# Latching of a superconducting nanowire detector: a three-variable model with thermal lag

In the model of this tutorial, a photon absorbed in a current-biased superconducting nanowire creates a resistive section, the hotspot. The hotspot pushes current out of the wire and into the load, and a sufficiently low current makes the hotspot shrink. This feedback has a steady state with a hotspot of constant size. A detector held in that state is called **latched**. We solve the motion around the steady state in closed form, find when it is stable, and compare the answer with the general Routh–Hurwitz criterion.

## The circuit and the hotspot

An ideal source supplies a constant bias current $I_b$ to two parallel branches. One is the load resistance $R_L$. The other is the nanowire, represented by a constant inductance $L$ in series with the hotspot resistance $R_n(t)$. If the wire carries the current $I$, the load carries $I_b-I$. Equating the voltages across the two branches gives

$$L\frac{dI}{dt}=R_L(I_b-I)-R_nI. \tag{1}$$

We assume that heating and cooling of the hotspot balance at one current, $I_{ss}$, whatever the size of the hotspot. Above that current the hotspot grows, and below it the hotspot shrinks. At a fixed current the resistance changes at the rate $a_1(I-I_{ss})$, where $a_1$ is a constant.

We also assume that the actual growth rate $u$ follows this value with a first-order lag of thermal time $\tau$:

$$\frac{dR_n}{dt}=u,\qquad \tau\frac{du}{dt}=a_1(I-I_{ss})-u. \tag{2}$$

All parameters are positive, and the bias is taken to lie below the critical current of the wire. Equation (2) applies while $R_n>0$. If $R_n$ reaches zero, the wire is taken to be superconducting until the next photon arrives. This event is the **reset**. By Eq. (1) the current then returns to $I_b$ with the recovery time $L/R_L$.

## The steady hotspot

Setting the time derivatives to zero in Eq. (2) gives $u=0$ and $I=I_{ss}$. Equation (1) then fixes the resistance:

$$R_{ss}=R_L\left(\frac{I_b}{I_{ss}}-1\right).$$

A steady hotspot therefore exists for $I_b>I_{ss}$, which we assume from here on, and there is just one such state. The total resistance around the loop formed by wire and load is

$$R_t=R_L+R_{ss}=R_L\frac{I_b}{I_{ss}}.$$

To test stability, measure the displacements from the steady state by

$$x=\frac{I-I_{ss}}{I_{ss}},\qquad y=\frac{R_n-R_{ss}}{R_t},\qquad w=\frac{u}{R_t},$$

and define three rates:

$$p=\frac{R_t}{L},\qquad q=\frac{1}{\tau},\qquad g=\frac{a_1I_{ss}}{R_t}.$$

Here $p$ is the electrical relaxation rate, $q$ is the thermal relaxation rate, and $g$ measures the strength of the feedback. Equation (1) becomes $dx/dt=-p(x+y+xy)$. Linearising removes the product $xy$ and leaves

$$\frac{d}{dt}\begin{pmatrix}x\\y\\w\end{pmatrix}=\begin{pmatrix}-p&-p&0\\0&0&1\\qg&0&-q\end{pmatrix}\begin{pmatrix}x\\y\\w\end{pmatrix}. \tag{3}$$

Modes proportional to $e^{st}$ exist at the roots of the characteristic polynomial

$$P(s)=s(s+p)(s+q)+pqg. \tag{4}$$

By Lyapunov's linearisation theorem, the steady state of the smooth equations (1) and (2) is asymptotically stable if all roots have negative real parts. It is unstable if any root has a positive real part. Throughout, "stable" refers to small displacements in this sense.

## Why three variables are needed

Without the lag, $w=gx$ and two variables remain. The characteristic equation is then $s^2+ps+pg=0$, with the roots

$$s=-\frac{p}{2}\pm\sqrt{\frac{p^2}{4}-pg}.$$

Both have negative real parts for any positive $p$ and $g$. Without the inductance, $x=-y$ and the equation is $s^2+qs+qg=0$, which is stable for the same reason.

Neither two-variable reduction can have an unstable steady hotspot. The three variables of Eq. (3) are thus the smallest set that shows a threshold under this growth law.

## The three modes in closed form

Write $A=p+q$ and shift the variable by $s=z-A/3$. The quadratic term of Eq. (4) disappears:

$$P=z^3-3m^2z+2m^3\kappa,$$

$$m=\frac{1}{3}\sqrt{p^2-pq+q^2},\qquad \kappa=\frac{1}{2m^3}\left(\frac{2A^3}{27}-\frac{Apq}{3}+pqg\right).$$

This cubic has three real roots when $|\kappa|\le1$. At $g=0$ the roots are $0$, $-p$ and $-q$, so $\kappa$ starts in that interval, and it rises linearly with $g$. Two cases follow.

**Weak feedback, $\kappa\le1$.** The roots are real. Since $P(s)>0$ for every $s\ge0$, they are all negative, and the steady hotspot is stable.

**Strong feedback, $\kappa>1$.** Substitute $z=-2m\cosh\theta$. The identity $4\cosh^3\theta-3\cosh\theta=\cosh3\theta$ turns the cubic into $\cosh3\theta=\kappa$. This gives one real root $s_3$, and dividing it out leaves a complex pair $\sigma\pm i\omega$:

$$\theta=\frac{1}{3}\operatorname{arcosh}\kappa,\qquad s_3=-\frac{A}{3}-2m\cosh\theta,$$

$$\sigma=-\frac{A}{3}+m\cosh\theta,\qquad \omega=\sqrt3\,m\sinh\theta. \tag{5}$$

The real mode decays. The pair describes an oscillation of current and resistance whose envelope varies as $e^{\sigma t}$. At fixed $p$ and $q$, raising $g$ raises $\kappa$, $\theta$ and $\sigma$, so $\sigma$ changes sign once.

The sign change occurs at $\cosh\theta=A/(3m)$. This value exceeds 1 because $A^2-9m^2=3pq$, so the threshold lies in the strong-feedback case. Inserting it into $\cosh3\theta=\kappa$ gives

$$2m^3\kappa=\frac{8A^3}{27}-2Am^2=\frac{2A^3}{27}+\frac{2Apq}{3}.$$

Comparison with the definition of $\kappa$ shows that $g=A$ at the threshold. Both cases are covered by one result: **the steady hotspot is stable for**

$$g<p+q \tag{6}$$

**and unstable for $g>p+q$.** At the threshold itself the polynomial factorises as $(s+p+q)(s^2+pq)$, and the linear system oscillates without damping at $\omega=\sqrt{pq}$.

The modes also give the motion in time. Displace the resistance by a small amount $y_0$, with $x=w=0$ at $t=0$. Equation (3) makes the first and second derivatives of $y$ vanish initially, and for $\kappa>1$ these conditions fix the solution:

$$\frac{y(t)}{y_0}=b\,e^{s_3t}+e^{\sigma t}\left[(1-b)\cos\omega t-\frac{(1-b)\sigma+bs_3}{\omega}\sin\omega t\right],$$

$$b=\frac{\sigma^2+\omega^2}{(s_3-\sigma)^2+\omega^2}.$$

In each period $2\pi/\omega$, the oscillating part is multiplied by $e^{2\pi\sigma/\omega}$.

## Comparison with the general criterion

Replace $a_1(I-I_{ss})$ in Eq. (2) by any smooth growth law $f(I)$ that vanishes at $I_{ss}$ with slope $f'(I_{ss})=a_1>0$. The linearised equations are again Eq. (3). Multiplying Eq. (4) by $L\tau$ gives their characteristic equation in circuit quantities:

$$L\tau\,s^3+(L+R_t\tau)\,s^2+R_t\,s+a_1I_{ss}=0.$$

The Routh–Hurwitz theorem applies to any cubic $c_3s^3+c_2s^2+c_1s+c_0$ with positive coefficients. It states that all roots have negative real parts if and only if $c_2c_1>c_3c_0$. Here that condition is the **latching criterion**

$$\boxed{R_t\,(L+R_t\tau)>L\,\tau\,a_1I_{ss}},\qquad R_t=R_L\frac{I_b}{I_{ss}}. \tag{7}$$

Define the latching margin $\Lambda$ as the ratio of the two sides:

$$\Lambda=\frac{R_t(L+R_t\tau)}{L\tau a_1I_{ss}}=\frac{p+q}{g}.$$

The condition $\Lambda>1$ is Eq. (6), so the explicit solution and the general criterion agree.

The margin is also tied to the growth rate $\sigma$. Equation (4) gives $P(-A)=pq(g-A)$. The roots sum to $s_3+2\sigma=-A$, so the factorised polynomial gives $P(-A)=2\sigma[(A+\sigma)^2+\omega^2]$. Equating the two expressions yields

$$1-\Lambda=\frac{2\sigma\left[(A+\sigma)^2+\omega^2\right]}{pqg}. \tag{8}$$

The bracket is positive, so $\sigma$ has the sign of $1-\Lambda$.

In control terms, $P(s)=0$ is the equation $1+G(s)=0$ for the loop gain

$$G(s)=\frac{g}{s\,(1+s/p)(1+s/q)}.$$

The hotspot integrates the current error, which delays the phase by $\pi/2$. The electrical and thermal lags together add another $\pi/2$ at the angular frequency $\sqrt{pq}$, where $G=-1/\Lambda$. The latching margin is therefore the gain margin of the electrothermal loop.

For $\Lambda<1$ there are two growing modes and one decaying mode. By the stable manifold theorem, the states that converge to the steady hotspot then form a single curve in the three-dimensional state space. A trajectory that starts off this curve cannot come to rest at a nonzero resistance. In this sense the detector **can reset**: the steady hotspot no longer holds it, and the reset takes place if the trajectory reaches $R_n=0$.

## Numbers for a meander

Take a model of an NbN meander on silicon with $L$ = 500 nH and a load $R_L$ = 50 Ω. We assume $I_{ss}$ = 5 µA, $a_1$ = 250 Ω/(ns µA) and $\tau$ = 0.2 ns. The results below rest on these three assumed parameters and belong to the model, not to NbN as a material.

At a bias of 20 µA the steady hotspot has $R_{ss}$ = 150 Ω, and $R_t$ = 200 Ω. The rates are $p$ = 0.400 ns⁻¹, $q$ = 5 ns⁻¹ and $g$ = 6.25 ns⁻¹. The feedback rate exceeds $p+q$ = 5.40 ns⁻¹, so the steady hotspot is unstable.

The closed form has $m$ = 1.60 ns⁻¹, $\kappa$ = 2.49 and $\theta$ = 0.521. The decaying mode has the weight $b$ = 0.0709. The oscillation has a period of 4.15 ns, and its envelope grows by a factor $e$ in 37.3 ns. Without the lag, the same circuit would have a decaying oscillation with $\sigma=-p/2$ = −0.200 ns⁻¹.

The table repeats the calculation at other biases. The margin comes from the two sides of Eq. (7), while $\sigma$ and $\omega$ come from Eq. (5).

| $I_b$ (µA) | $R_t$ (Ω) | $\Lambda$ | $\sigma$ (ns⁻¹) | $\omega$ (ns⁻¹) | Factor per period | Steady hotspot |
|---|---|---|---|---|---|---|
| 10 | 100 | 0.416 | 0.119 | 1.51 | 1.64 | unstable |
| 20 | 200 | 0.864 | 0.0268 | 1.51 | 1.12 | unstable |
| 22.9 | 229 | 1 | 0 | 1.51 | 1 | threshold |
| 30 | 300 | 1.34 | −0.0653 | 1.51 | 0.762 | stable |

Each row satisfies Eq. (8). In the last row a latched detector holds a constant voltage $R_L(I_b-I_{ss})$ = 1.25 mV across the load.

Equation (5) also gives $\sigma$ between and beyond the rows of the table, and the figure plots it against the bias with $L$, $R_L$, $I_{ss}$ and $a_1$ as in the example. With $\tau$ = 0.2 ns the growth rate falls through zero at 22.9 µA, where $\Lambda=1$, and the steady hotspot is stable at higher bias. Halving the lag moves this crossing to a lower bias, and without the lag $\sigma=-p/2$ is negative throughout, so the threshold disappears.

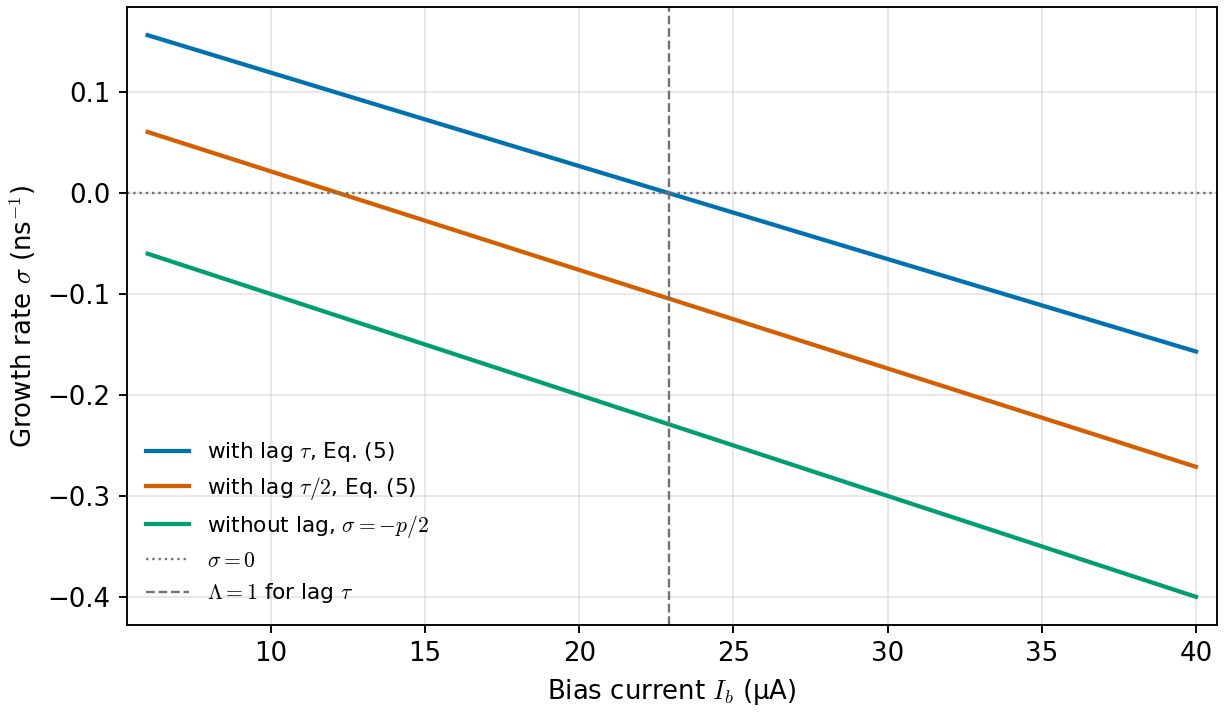

## Design limits

Dividing Eq. (7) by $L\tau$ gives

$$\frac{R_t^2}{L}+\frac{R_t}{\tau}>a_1I_{ss}.$$

The left side increases with $R_t$. The steady hotspot is therefore stable when $R_t$ exceeds the positive root of the corresponding quadratic,

$$R_t^*=\frac{2a_1I_{ss}\tau}{1+\sqrt{1+4a_1I_{ss}\tau^2/L}}. \tag{9}$$

Bias and load enter through their product, so Eq. (9) sets a threshold for each. Solving $g=p+q$ for $L$ or for $\tau$ gives two further thresholds. In the next table one parameter is varied at a time, starting from the example at 20 µA.

| Parameter | The steady hotspot is stable for | Threshold in the model |
|---|---|---|
| Bias | $I_b>I_{\mathrm{latch}}=I_{ss}R_t^*/R_L$ | 22.9 µA |
| Load | $R_L>R_t^*I_{ss}/I_b$ | 57.3 Ω |
| Inductance | $L<R_t/(g-q)$ | 160 nH |
| Thermal lag | $\tau<1/(g-p)$ | 0.171 ns |

The inductance threshold requires $g>q$; for $g\le q$ the steady hotspot is stable at every inductance. Likewise, the lag threshold requires $g>p$; for $g\le p$ it is stable at every lag.

Both ways of shortening the recovery time $L/R_L$, which is 10 ns in the example, move the detector toward stable latching. Raising the load reaches the threshold at a recovery time of 8.73 ns. Lowering the inductance reaches it at 3.20 ns.

The two parameters also differ in how much bias range they buy. Doubling the inductance and halving the load each double the recovery time. Doubling the inductance raises $I_{\mathrm{latch}}$ from 22.9 µA to 23.9 µA. Equation (9) shows that $R_t^*<a_1I_{ss}\tau$, so no inductance raises it beyond 25 µA at the given load. Halving the load leaves $R_t^*$ unchanged and doubles $I_{\mathrm{latch}}$ to 45.8 µA.